\section*{Return-current spread in a plane beneath a wire}

\subsection*{Premises and conventions}

A thin straight wire at $x=0$, $y=h$ carries the current $I\,e^{i\omega t}$ along $+z$. A non-magnetic conductor of resistivity $\rho$ fills $y<0$. Fields are uniform along $z$ and decay far from the wire, and displacement current is neglected. The return surface current $K(x)$ is the current density in the conductor integrated over depth, counted positive along $-z$. With $\omega=2\pi f$, the skin depth $\delta$ and the complex decay constant $\kappa$ are
\begin{equation}
\delta=\sqrt{\frac{2\rho}{\omega\mu_0}},\qquad \kappa=\frac{1+i}{\delta},\qquad \kappa^2=\frac{i\omega\mu_0}{\rho}.
\end{equation}
The fraction of the return current within distance $a$ on either side is $F(a)=I^{-1}\int_{-a}^{a}K\,dx$. At finite $\delta$ it is complex, and its real part is the portion in phase with $I$.

\subsection*{Results}

\textbf{High-frequency limit.} For $\delta/h\to0$,
\begin{equation}
K(x)=\frac{I}{\pi}\,\frac{h}{x^2+h^2},\qquad F(a)=\frac{2}{\pi}\arctan\frac{a}{h}.
\end{equation}

\textbf{Scaling.} The field equations are linear in $I$, and $\omega$, $\mu_0$ and $\rho$ enter the distribution through $\delta$ alone. Hence $Kh/I$ is a function of $x/h$ and $\delta/h$. In the high-frequency limit $\delta/h$ drops out, and $F$ depends on $a/h$ alone.

\textbf{Narrow and wide strips.} For $\delta/h\to0$,
\begin{align}
F&=\frac{2}{\pi}\frac{a}{h}\left(1-\frac{a^2}{3h^2}+\dots\right), & a&\ll h,\\
1-F&=\frac{2}{\pi}\frac{h}{a}\left(1-\frac{h^2}{3a^2}+\dots\right), & a&\gg h.
\end{align}
The crossover is at $a=h$: there $F=1/2$, and the two relative corrections are equal. Read at fixed $a$, the same formulas give the regimes of large and small height.

\textbf{Small skin depth.} For $\delta\ll h$, to first order in $\delta/h$,
\begin{equation}
F(a)=\frac{2}{\pi}\arctan\frac{a}{h}-\frac{(1-i)\,\delta}{\pi}\,\frac{a}{a^2+h^2}.
\end{equation}

\textbf{Large skin depth.} For $\delta\gg h$ the current density under the wire is
\begin{equation}
K(0)=\frac{I\kappa}{\pi}\left[1+\frac{\kappa h}{2}\left(\ln\frac{\kappa h}{2}+\gamma_E-\frac12\right)+O(\kappa^2h^2)\right],
\end{equation}
where $\gamma_E$ is Euler's constant. The leading magnitude is $\sqrt2\,I/(\pi\delta)$, which grows as $f^{1/2}$ and does not depend on $h$. For $\delta\ll h$ the leading value is $I/(\pi h)$, independent of $f$. The two magnitudes meet at $\delta=\sqrt2\,h$, that is, at the frequency
\begin{equation}
f_c=\frac{\rho}{2\pi\mu_0h^2}.
\end{equation}

\textbf{Far tail.} At any fixed $\delta$, as $a\to\infty$,
\begin{equation}
1-F(a)\simeq\frac{2}{\pi a}\left(h+\frac1\kappa\right),\qquad \operatorname{Re}\frac1\kappa=\frac{\delta}{2}.
\end{equation}
The in-phase tail passes from control by $h$ to control by $\delta$ at $\delta=2h$, which is the frequency $f_c/2$.

\subsection*{Proofs}

\textbf{Spectrum of the return current.} Let $\tilde A(k,y)=\int A_z e^{-ikx}dx$ be the transformed vector potential. Between plane and wire it is the sum of the wire's own potential and a reflected part; in the conductor it decays with depth:
\begin{align}
\tilde A&=\frac{\mu_0I}{2|k|}e^{-|k|(h-y)}+R\,e^{-|k|y}, & 0<y&<h,\\
\tilde A&=T\,e^{qy},\quad q=\sqrt{k^2+\kappa^2},\ \operatorname{Re}q>0, & y&<0.
\end{align}
Continuity of $\tilde A$ and $\partial_y\tilde A$ at $y=0$ gives $T=\mu_0I\,e^{-|k|h}/(|k|+q)$. The induced current density is $J_z=-i\omega A_z/\rho=-\kappa^2A_z/\mu_0$. Integrating $-J_z$ over depth and using $\kappa^2=(q-|k|)(q+|k|)$,
\begin{equation}
\tilde K(k)=\frac{I\kappa^2e^{-|k|h}}{q(|k|+q)}=I\,e^{-|k|h}\left(1-\frac{|k|}{q}\right).
\end{equation}
Since $\tilde K(0)=I$, the whole current returns in the conductor.

\textbf{High-frequency limit.} As $\delta\to0$, $|k|/q\to0$ at fixed $k$, so $\tilde K\to Ie^{-|k|h}$. The inverse transform is
\begin{equation}
K(x)=\frac{I}{\pi}\int_0^\infty e^{-kh}\cos kx\,dk=\frac{I}{\pi}\frac{h}{x^2+h^2},
\end{equation}
and integration from $-a$ to $a$ gives the arctangent. The series $\arctan u=u-u^3/3+\dots$ yields the narrow-strip law. The identity $\arctan u+\arctan(1/u)=\pi/2$ for $u>0$ turns it into the wide-strip law.

\textbf{Small skin depth.} Because $|q|\ge|\kappa|$ and $|q+\kappa|\ge|\kappa|$, replacing $|k|/q$ by $|k|/\kappa$ makes an error of at most $|k|^3/|\kappa|^3$. With the weight $e^{-|k|h}$ this contributes at third order in $\delta/h$. The retained term, $-|k|e^{-|k|h}/\kappa$, equals $\kappa^{-1}\partial_h e^{-|k|h}$. The correction to $F$ is therefore
\begin{equation}
\frac1\kappa\frac{\partial}{\partial h}\left(\frac2\pi\arctan\frac ah\right)=-\frac{2}{\pi\kappa}\frac{a}{a^2+h^2},\qquad \frac1\kappa=\frac{(1-i)\delta}{2}.
\end{equation}

\textbf{Large skin depth.} Put $k=\kappa t$ and $z=\kappa h$. The integrand is analytic in the sector between the old and new paths, so $t$ may run along the positive real axis. One integration by parts gives
\begin{equation}
\frac{\pi K(0)}{I\kappa}=\int_0^\infty e^{-zt}\left(1-\frac{t}{\sqrt{1+t^2}}\right)dt=1-zD,
\end{equation}
with $D=\int_0^\infty e^{-zt}(\sqrt{1+t^2}-t)\,dt$. A second integration by parts gives
\begin{equation}
D=z\int_0^\infty e^{-zt}G(t)\,dt,\qquad G=\tfrac12\left[t\sqrt{1+t^2}+\operatorname{arsinh}t-t^2\right].
\end{equation}
For large $t$, $G=\frac12\ln(2t)+\frac14+O(t^{-2})$. The difference between $G$ and its first two terms is integrable on $(0,\infty)$ and adds $O(z)$ to $D$. With $z\int_0^\infty e^{-zt}\ln t\,dt=-\gamma_E-\ln z$,
\begin{equation}
D=\frac12\left(\ln\frac2z-\gamma_E\right)+\frac14+O(z),
\end{equation}
which is the stated correction.

\textbf{Far tail.} Integrating the inverse transform over $x$ and using $\int_0^\infty k^{-1}\sin ka\,dk=\pi/2$,
\begin{equation}
1-F(a)=\frac2\pi\int_0^\infty g(k)\sin ka\,dk,\qquad g(k)=\frac{1-\tilde K(k)/I}{k}.
\end{equation}
Integration by parts gives the leading term $2g(0)/(\pi a)$, and expansion of $\tilde K$ at small $k$ gives $g(0)=h+1/\kappa$.

\subsection*{Numbers for an interposer trace}

The trace is treated as a thin wire 2 $\mu$m above the copper plane and carries a current amplitude of 1 mA. In the high-frequency limit the peak return density is $I/(\pi h)=$ 159 A/m, and the fractions are:

\begin{center}
\begin{tabular}{cc}
$a$ ($\mu$m) & $F(a)$\\
\hline
1 & 0.295\\
2 & 0.500\\
5 & 0.758\\
20 & 0.937
\end{tabular}
\end{center}

A fraction 0.9 requires $a=h\tan(\pi F/2)=$ 12.6 $\mu$m, and a fraction 0.99 requires 127 $\mu$m.

For the dependence on frequency, the plane is represented by a model conductor filling $y<0$, with an assumed resistivity of 20 n$\Omega\,$m. The following values belong to this model.

\begin{itemize}
\item The crossover frequency $f_c$ is 0.633 GHz.
\item At 100 GHz, $\delta=$ 0.225 $\mu$m. The in-phase fraction within $a=h$ is $\frac12-\delta/(2\pi h)=$ 0.4821; numerical integration of the full spectrum gives 0.4820.
\item At 10 MHz, $\delta=$ 22.5 $\mu$m. The large-skin-depth formula with its correction gives $|K(0)|=$ 17.0 A/m; numerical integration gives 17.0 A/m.
\end{itemize}

The magnitude $|K(0)|$ of the return surface current under the wire, integrated numerically from the full spectrum, is plotted against frequency together with its two leading forms, for $h=$ 2 $\mu$m, $I=$ 1 mA and $\rho=$ 20 n$\Omega\,$m. It follows the $f^{1/2}$ law at low frequency and approaches $I/(\pi h)$ from below at high frequency. Around $f_c$, where the leading forms meet, the full result lies clearly below both.

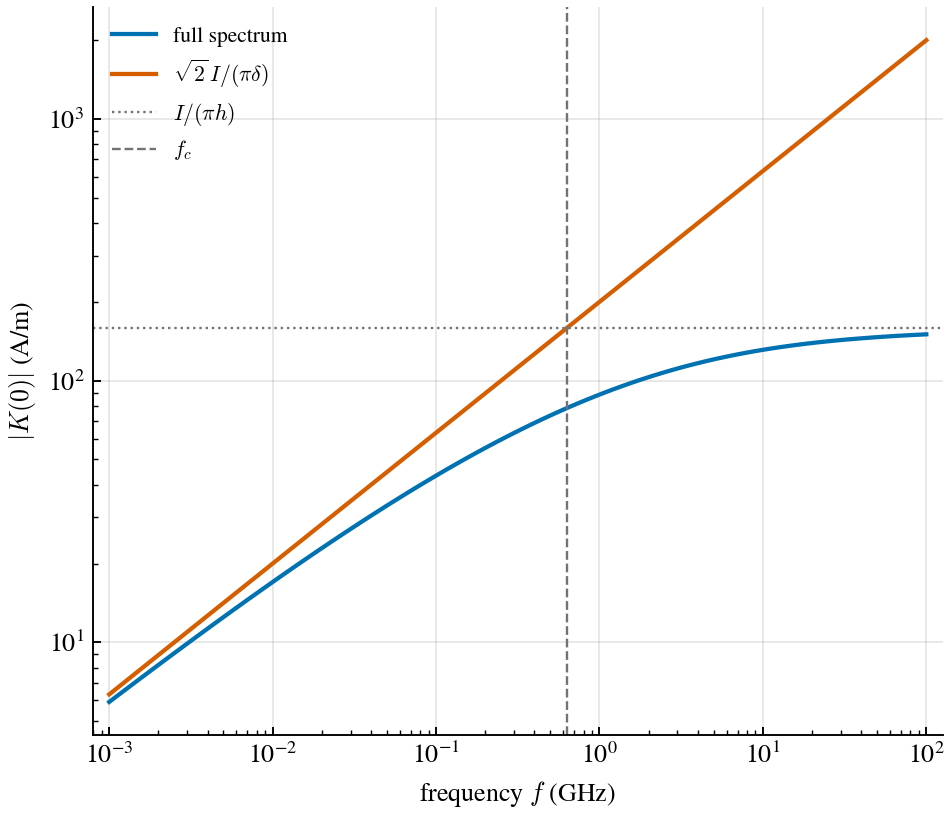

